\section*{Escape probability of an erratic cell in a repeated erase screen}

Call a memory cell \emph{erratic} in a given cycle if its threshold voltage after the erase pulse lies outside a fixed acceptance window, and \emph{normal} if it lies inside. A screen erases and programs the cell repeatedly, checks it once per cycle after the erase, and rejects it as soon as one check finds it erratic. A cell that switches between the two conditions escapes if it happens to be normal at every check. This tutorial derives the probability of that escape, the number of checks needed to reach a chosen escape level, and what a passed screen says about later cycles.

\subsection*{Premises and notation}

Let $X_k$ be the state of the cell at check $k$, with $X_k=0$ for normal and $X_k=1$ for erratic. The derivation uses four premises.

\begin{enumerate}
\item \textbf{Two states without further memory.} Given the state at check $k$, the state at check $k+1$ does not depend on earlier states (Markov property).
\item \textbf{Constant switching probabilities.} From one check to the next, a normal cell turns erratic with probability $a$, and an erratic cell returns to normal with probability $b$. Here $0<a<1$ and $0<b\le 1$, and both stay constant during the screen and the later cycles considered.
\item \textbf{Stationary start.} At the first check the state probabilities have the values that one further cycle leaves unchanged.
\item \textbf{Faithful checks.} Each check reports the true state and does not alter the switching probabilities.
\end{enumerate}

The switching probabilities are therefore
\begin{equation}
\begin{aligned}
P(X_{k+1}=1\mid X_k=0)&=a, & P(X_{k+1}=0\mid X_k=0)&=1-a,\\
P(X_{k+1}=0\mid X_k=1)&=b, & P(X_{k+1}=1\mid X_k=1)&=1-b .
\end{aligned}
\end{equation}

\subsection*{Step 1: the stationary probabilities}

Write $p_k=P(X_k=0)$. A cell is normal at check $k+1$ either because it was normal and stayed so, or because it was erratic and returned. These two cases exclude each other, so their probabilities add:
\begin{equation}
p_{k+1}=(1-a)\,p_k+b\,(1-p_k)=b+(1-a-b)\,p_k .
\end{equation}
A stationary value $\pi_0$ satisfies $p_{k+1}=p_k=\pi_0$. Then $\pi_0=b+(1-a-b)\pi_0$, or $(a+b)\pi_0=b$, which gives
\begin{equation}
\pi_0=\frac{b}{a+b},\qquad \pi_1=1-\pi_0=\frac{a}{a+b}.
\end{equation}

The same recursion shows how a cell reaches this condition. Subtracting $\pi_0=b+(1-a-b)\pi_0$ from the recursion leaves
\begin{equation}
p_{k+1}-\pi_0=(1-a-b)\,(p_k-\pi_0),
\end{equation}
and after $m$ cycles
\begin{equation}
p_{k+m}-\pi_0=(1-a-b)^m\,(p_k-\pi_0).
\end{equation}
The ranges of $a$ and $b$ give $0<a+b<2$, hence $|1-a-b|<1$. The deviation tends to zero as $m$ grows, whatever the initial state. Premise 3 thus describes the limit of many cycles run with constant $a$ and $b$ before the first check, provided that no cell has been selected by its state during those cycles.

\subsection*{Step 2: surviving one more check}

Let $Q_N$ be the probability that the cell is normal at all of the checks $1,\dots,N$:
\begin{equation}
Q_N=P(X_1=0,\;X_2=0,\;\dots,\;X_N=0).
\end{equation}
For a single check this is the stationary probability,
\begin{equation}
Q_1=\pi_0=\frac{b}{a+b}.
\end{equation}
To pass $N+1$ checks, the cell must pass the first $N$ and then be normal once more. By the definition of conditional probability,
\begin{equation}
Q_{N+1}=P(X_{N+1}=0\mid X_1=0,\dots,X_N=0)\;Q_N .
\end{equation}
By the Markov property, the condition reduces to its last entry:
\begin{equation}
P(X_{N+1}=0\mid X_1=0,\dots,X_N=0)=P(X_{N+1}=0\mid X_N=0)=1-a .
\end{equation}
Each additional check therefore multiplies the escape probability by $1-a$:
\begin{equation}
Q_{N+1}=(1-a)\,Q_N .
\end{equation}
Since $Q_1>0$ and $1-a>0$, every $Q_N$ is positive, so the conditional probabilities used above are defined.

\subsection*{Step 3: the escape probability}

There are $N-1$ transitions between the first check and check $N$. Applying the last recursion $N-1$ times to $Q_1$ gives
\begin{equation}
\boxed{\,Q_N=\frac{b}{a+b}\,(1-a)^{N-1},\qquad N\ge 1\,}
\end{equation}

The two factors have separate origins. The first is the chance that the screen begins while the cell is normal. The second is the chance that the cell then never leaves the normal state. The return probability $b$ enters through the first factor alone, because an escaping cell makes no return transition during the screen.

\subsection*{Why the checks cannot be treated as independent}

If the $N$ results were independent, each with probability $\pi_0$ of being normal, the escape probability would be $\pi_0^N$. The correct factor per additional check is $1-a$ instead of $\pi_0$. Their difference is
\begin{equation}
(1-a)-\frac{b}{a+b}=\frac{(1-a)(a+b)-b}{a+b}=\frac{a\,(1-a-b)}{a+b}.
\end{equation}
For $a+b<1$ this is positive, so $Q_N>\pi_0^N$ for every $N\ge2$. The independent estimate then makes the screen look more effective than it is. For $a+b=1$ the two expressions agree: the next state is normal with probability $b=1-a$ from either present state, and successive results are independent.

\subsection*{When the cell is caught}

Let $T$ be the number of the check that first finds the cell erratic. The event $T>N$ means that the first $N$ checks are all normal, so $P(T>N)=Q_N$ for $N\ge1$, while $P(T>0)=1$. Detection at the first check has probability $\pi_1$. For $k\ge2$,
\begin{equation}
P(T=k)=Q_{k-1}-Q_k=\frac{ab}{a+b}\,(1-a)^{k-2}.
\end{equation}
The mean of a positive integer variable is the sum of $P(T>N)$ over $N\ge0$, because $T$ equals the number of integers $N\ge0$ that lie below it. With the geometric series, which converges since $0<1-a<1$,
\begin{equation}
\langle T\rangle=1+\frac{b}{a+b}\sum_{N=1}^{\infty}(1-a)^{N-1}
=1+\frac{b}{a(a+b)} .
\end{equation}

\subsection*{Number of checks for a chosen escape level}

Let the permitted escape probability be $\varepsilon$, with $0<\varepsilon<b/(a+b)$. The requirement $Q_N\le\varepsilon$ reads
\begin{equation}
(1-a)^{N-1}\le\frac{\varepsilon\,(a+b)}{b}.
\end{equation}
Take logarithms of both sides and divide by $\ln(1-a)$. This number is negative, so the inequality reverses:
\begin{equation}
N\ge N_\varepsilon=1+\frac{\ln\!\left[\varepsilon\,(a+b)/b\right]}{\ln(1-a)} .
\end{equation}
The smallest sufficient number of checks is $N_\varepsilon$ rounded up to an integer.

\subsection*{What a passed screen says}

Suppose a cell has passed $N$ checks. The probability that it stays normal through the next $M$ cycles is
\begin{equation}
\frac{Q_{N+M}}{Q_N}=(1-a)^M ,
\end{equation}
so it is erratic at least once in those cycles with probability $1-(1-a)^M$. The number $N$ has dropped out. For a cell known to be of the switching type, a longer series of passed checks does not lower the later risk.

In a mixed population, the screen lowers the share of switching cells. Let a fraction $f$ of the cells, with $0<f<1$, be switching cells with the same $a$ and $b$, and let the remaining cells stay normal in every cycle. Of all cells, a fraction $fQ_N$ is switching and passes, and a fraction $1-f$ is stable and passes. Among the passed cells the switching fraction is
\begin{equation}
f_N=\frac{fQ_N}{fQ_N+1-f},
\qquad\text{hence}\qquad
\frac{f_N}{1-f_N}=Q_N\,\frac{f}{1-f}.
\end{equation}
The screen multiplies the odds of finding a switching cell by the escape probability $Q_N$.

\subsection*{Numerical illustration: a rarely switching cell}

Consider a model cell that turns erratic with probability $a=0.001$ per cycle. Its return probability is assumed to be $b=0.05$ per cycle. The screen has $N=100$ checks. The stationary probability of the normal state is
\begin{equation}
\pi_0=\frac{0.05}{0.001+0.05}=0.9804,
\end{equation}
and the escape probability is
\begin{equation}
Q_N=\pi_0\,(1-a)^{N-1}=0.9804\times 0.9057=0.8879.
\end{equation}
The screen catches the cell with probability 0.112. Treating the checks as independent would give an escape probability of 0.138, which is too low, in line with $a+b<1$.

Step 3 gives the escape probability $Q_N$, which is plotted here against the number of checks $N$ for $a=0.001$ and $b=0.05$ per cycle, together with the independent estimate $\pi_0^N$. Both curves start from $\pi_0$ at $N=1$, but the independent estimate drops to nearly zero while $Q_N$ is still above 1/2.

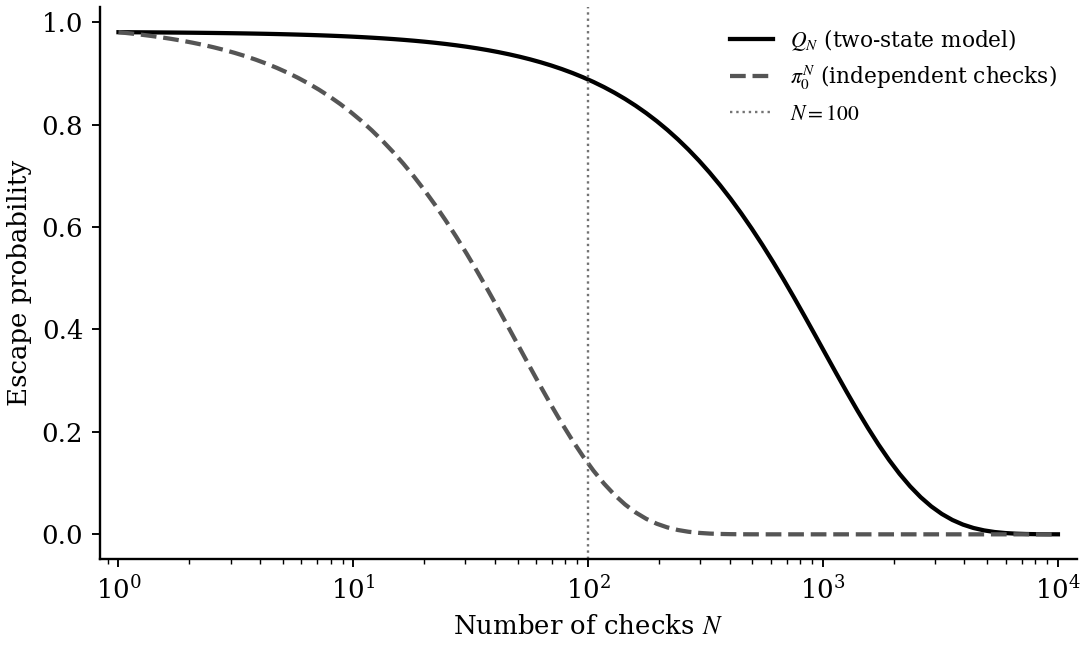

For a permitted escape probability $\varepsilon=0.01$, the bound is $N_\varepsilon=4584.1$, so 4585 checks are needed. The mean number of checks up to and including the first detection is 981.4.

A switching cell that has passed the screen of 100 checks is erratic at least once in the next 1000 cycles with probability 0.632. In a mixed population of such cells and stable ones, the same screen multiplies the odds of finding a switching cell by 0.888.